# Predicting how an emission-limited lifetime responds

A p-type silicon wafer contains one molybdenum level, and its carrier lifetime is followed between 250 K and 450 K. Start from one operating point, 400 K. If one condition changes, does the lifetime rise or fall, and by what factor?

Each prediction below has two stages: first the sign and a rough size by reasoning, then the calculation. Cover the answer at each **Stop**.

## The model and its conventions

All recombination passes through this single level, at low injection. The level is sparse enough that excess electrons and holes have equal density and that its charge does not alter the doping. Carriers are non-degenerate, and every acceptor is ionised.

| Quantity | Value | Status |
|---|---|---|
| acceptor density $N_A$ | 2 × 10¹⁴ cm⁻³ | given |
| trap depth $\Delta E=E_t-E_V$ | 0.3 eV | assumed |
| level density $N_t$ | 10¹¹ cm⁻³ | assumed |
| electron capture cross section $\sigma_n$ | 10⁻¹⁴ cm² | assumed |
| hole capture cross section $\sigma_p$ | 10⁻¹⁵ cm² | assumed |
| thermal velocity $v$ at $T_0$, both carriers | 10⁷ cm/s | assumed |
| valence band density of states $N_V$ at $T_0$ | 2 × 10¹⁹ cm⁻³ | assumed |
| conduction band density of states $N_C$ at $T_0$ | 3 × 10¹⁹ cm⁻³ | assumed |
| band gap | 1.12 eV | compiled value for silicon, Wing 2021 |

The reference temperature is $T_0=$ 300 K. The gap and the trap depth are held constant with temperature, as are the cross sections until Change 5. The degeneracy factor of the level is set to one. Since the level parameters are assumed, the lifetimes and factors below belong to the model.

Here $k$ is the Boltzmann constant, and

$$p_1=N_V e^{-(E_t-E_V)/kT},\qquad n_1=N_C e^{-(E_C-E_t)/kT},$$

$$\tau_{n0}=\frac{1}{N_t\sigma_n v},\qquad \tau_{p0}=\frac{1}{N_t\sigma_p v}.$$

## From recombination rate to Arrhenius law

The Shockley–Read–Hall rate is

$$U=\frac{np-n_i^2}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)}.$$

Insert $n=n_0+\Delta n$ and $p=p_0+\Delta n$, where $n_0p_0=n_i^2$. To first order in $\Delta n$ the numerator is $(n_0+p_0)\Delta n$, so $\tau=\Delta n/U$ becomes

$$\tau=\frac{\tau_{p0}(n_0+n_1)+\tau_{n0}(p_0+p_1)}{n_0+p_0}. \tag{1}$$

At 440 K, the highest temperature at which a lifetime is calculated below, $n_0/p_0$ is 0.00693, and the $\tau_{p0}$ part of the numerator is 0.00107 of the $\tau_{n0}$ part. Dropping $n_0$ and the $\tau_{p0}$ part, with $p_0=N_A$, leaves

$$\tau=\tau_{n0}\left(1+\frac{p_1}{N_A}\right). \tag{2}$$

The 1 is the capture term, and $p_1/N_A$ is the emission term.

**Stop.** Why should hole emission lengthen the life of an electron?

In equilibrium, hole capture by electron-filled levels balances hole emission from empty ones. With filled fraction $f$, this means $f p_0=(1-f)p_1$, so the empty fraction is

$$1-f=\frac{p_0}{p_0+p_1}.$$

An excess electron can be captured by an empty level alone. Strong hole emission leaves few levels empty, and $\tau_{n0}/(1-f)$ reproduces equation (2).

At 400 K the ratio $p_1/N_A$ is 25.6, so emission dominates. Keep that term and insert the temperature dependences $v\propto T^{1/2}$ and $N_V\propto T^{3/2}$. The prefactor varies as $T^{-1/2}\,T^{3/2}=T$, hence

$$\tau_{\rm em}=\frac{1}{N_t\sigma_n v(T_0)}\,\frac{N_V(T_0)}{N_A}\,\frac{T}{T_0}\,e^{-\Delta E/kT},
\qquad \frac{\tau_{\rm em}}{T}\propto e^{-\Delta E/kT}. \tag{3}$$

A plot of $\ln(\tau_{\rm em}/T)$ against $1/T$ has slope $-\Delta E/k$. If the $n_1$ term dominated equation (1) instead, with $p_0=N_A$ and $n_0$ dropped, the same powers of $T$ would appear, and $\Delta E$ would be $E_C-E_t$. In this model the $p_1$ term dominates, so the depth is counted from the valence band.

At the operating point equation (3) gives 2.21 ms, and equation (1) gives 2.30 ms.

## Change 1: heat the wafer to 440 K

**Stop.** Predict the sign. Is the relative change in lifetime larger or smaller than the relative change in temperature?

*Reasoning.* Heating strengthens hole emission and leaves fewer empty levels, so the lifetime rises. Equation (3) gives the local sensitivity

$$\frac{d\ln\tau_{\rm em}}{d\ln T}=1+\frac{\Delta E}{kT},$$

which is 9.70 at the operating point. The relative response is therefore much larger than the relative temperature change. Treating this exponent as fixed gives a factor of 2.52. That estimate is too high, because the exponent falls as the wafer warms.

*Calculation.* With $T_1$ and $T_2$ the old and new temperatures,

$$\frac{\tau_{\rm em}(T_2)}{\tau_{\rm em}(T_1)}=\frac{T_2}{T_1}\exp\left[\frac{\Delta E}{k}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

The factor is 2.43.

## Change 2: double the acceptor density

Return to 400 K.

**Stop.** Which changes: the height of the Arrhenius line, its slope, or both?

*Reasoning.* More holes mean more hole capture, which empties the levels and makes them ready for electrons. The lifetime falls. Doping enters equation (3) as a prefactor independent of temperature, so the slope stays.

*Calculation.* Since $\tau_{\rm em}\propto 1/N_A$, the factor is 1/2. The line moves down by $\ln 2$ at every temperature where equation (3) applies.

## Change 3: make the level deeper by 20 meV

Restore the doping and keep both cross sections.

**Stop.** A deeper level sounds like a stronger trap. Does the lifetime rise or fall? Compare the shift with $kT$ before calculating.

*Reasoning.* A level farther above the valence band emits holes more slowly. More levels stay empty, and the lifetime falls. At the operating point $kT$ is 34.5 meV. The shift is smaller than this, so the reduction is milder than a factor $e^{-1}$.

*Calculation.* With $\delta$ the increase in depth,

$$\frac{\tau_{\rm em}(\Delta E+\delta)}{\tau_{\rm em}(\Delta E)}=e^{-\delta/kT}.$$

The factor is 0.560. Unlike doping, this change also makes the Arrhenius line steeper: the depth read from its slope becomes 0.32 eV.

## Change 4: double the hole capture cross section

Restore the original depth.

**Stop.** Hole emission controls the lifetime, and a larger $\sigma_p$ speeds hole emission. Does the lifetime rise?

*Reasoning.* The same cross section also speeds hole capture. Both sides of the balance $fp_0=(1-f)p_1$ gain the same factor, so the empty fraction is unchanged. The electron still meets the same number of empty levels.

*Calculation.* Equation (3) contains $\sigma_n$ but not $\sigma_p$, so the factor is 1. Doubling $\sigma_n$ instead would halve $\tau_{\rm em}$.

## Check the four predictions against the full expression

Equation (1) can be evaluated without dropping any term. Charge neutrality, $p_0=n_0+N_A$, together with $n_0p_0=n_i^2$, gives

$$p_0=\frac{N_A}{2}+\sqrt{\frac{N_A^2}{4}+n_i^2},\qquad n_i^2=N_CN_Ve^{-(E_C-E_V)/kT}.$$

| Single change from the operating point | Factor from equation (3) | Factor from equation (1) |
|---|---|---|
| temperature to 440 K | 2.43 | 2.34 |
| acceptor density doubled | 1/2 | 0.519 |
| level deeper by 20 meV | 0.560 | 0.576 |
| hole cross section doubled | 1 | 1.00 |

The largest difference between the two columns, relative to equation (3), is 3.8 %.

**Stop.** In the first three rows the full response is weaker. Can equation (2) explain this?

The total lifetime there is a sum of a capture term and an emission term. Its factor of change is the weighted mean of their separate factors, with their initial shares as weights. The capture term keeps its value in rows two and three and falls slightly as $T^{-1/2}$ in row one. In each case it pulls the total away from the pure emission factor, towards a weaker response.

## Change 5: let the electron cross section vary as $T^{-2}$

Keep its value at 400 K, and let it follow $\sigma_n\propto T^{-2}$ as the wafer is heated. This replaces the premise of constant cross sections.

**Stop.** If $\ln(\tau_{\rm em}/T)$ is still plotted, will the apparent depth be too large or too small?

*Reasoning.* Heating now weakens electron capture as well as filling the levels. The lifetime rises more steeply, so the apparent depth is too large. Because $\tau_{\rm em}/T\propto T^2e^{-\Delta E/kT}$, the local slope gives

$$\Delta E_{\rm app}=-k\,\frac{d\ln(\tau_{\rm em}/T)}{d(1/T)}=\Delta E+2kT.$$

Between the two temperatures, the excess must lie between 68.9 meV and 75.8 meV.

*Calculation.* The straight line through the two points gives

$$\Delta E_{\rm app}=\Delta E+\frac{2k\ln(T_2/T_1)}{1/T_1-1/T_2}.$$

The apparent depth is 0.372 eV, an excess of 72.3 meV. Plotting $\ln(\tau_{\rm em}/T^3)$ removes the excess, since the extra $T^2$ is then divided out.

## Change 6: cool the wafer to 250 K

Restore the constant cross section.

**Stop.** Can the Arrhenius line be followed all the way down?

*Reasoning.* Cooling suppresses hole emission, so the lifetime falls. But equation (2) retains the capture term when $p_1/N_A$ becomes small. The lifetime must then approach $\tau_{n0}$ instead of following the emission term towards zero.

*Calculation.* The two terms are equal when $p_1=N_A$, which occurs at 302 K. The target temperature lies below this crossover. Equation (3) would give 0.00747 ms, whereas equation (1) gives 0.117 ms. The full lifetime has changed by a factor of 0.0509, a much weaker fall than the factor of 0.00337 from the emission term alone.

The full lifetime from equation (1) is compared with the emission term and the capture term in an Arrhenius plot of $\tau/T$, with $N_A=$ 2 × 10¹⁴ cm⁻³, $\Delta E=$ 0.3 eV and constant cross sections. On the hot side, at the left, the full curve stays close to the straight emission line. On cooling it bends away around the crossover at 302 K and approaches the capture term.

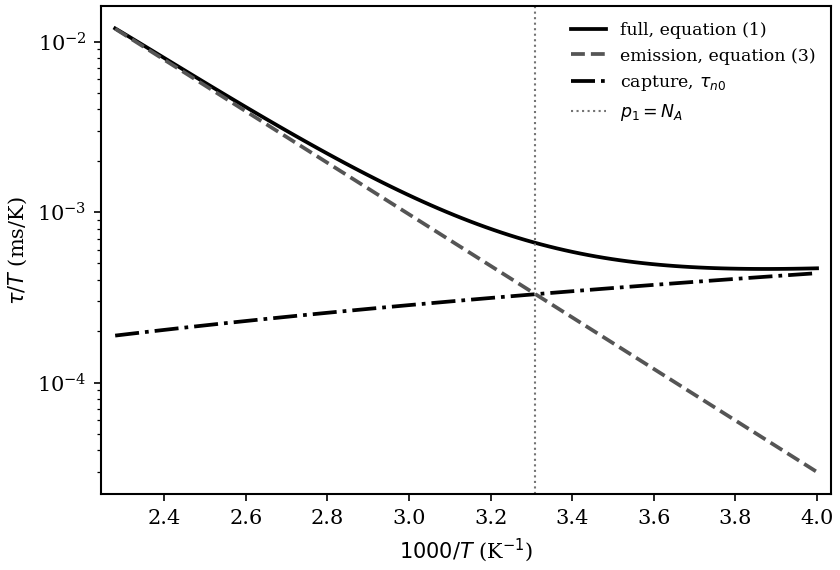

## One last prediction

The level is again made deeper by 20 meV at 400 K.

**Stop.** Which acceptor density restores the original emission-limited lifetime? Could a lifetime at this one temperature reveal that both quantities had changed?

The deeper level shortens the lifetime, so the doping must be reduced. Equation (3) requires $e^{-\delta/kT}/N_A$ to keep its old value with the new density:

$$N_A'=N_A e^{-\delta/kT}.$$

This is 1.12 × 10¹⁴ cm⁻³. The single lifetime is then the same as before and cannot reveal the two changes. The slope of the Arrhenius line is independent of the doping and reveals the new depth. With the other parameters fixed, the new depth and the unchanged lifetime together show that the doping has changed too.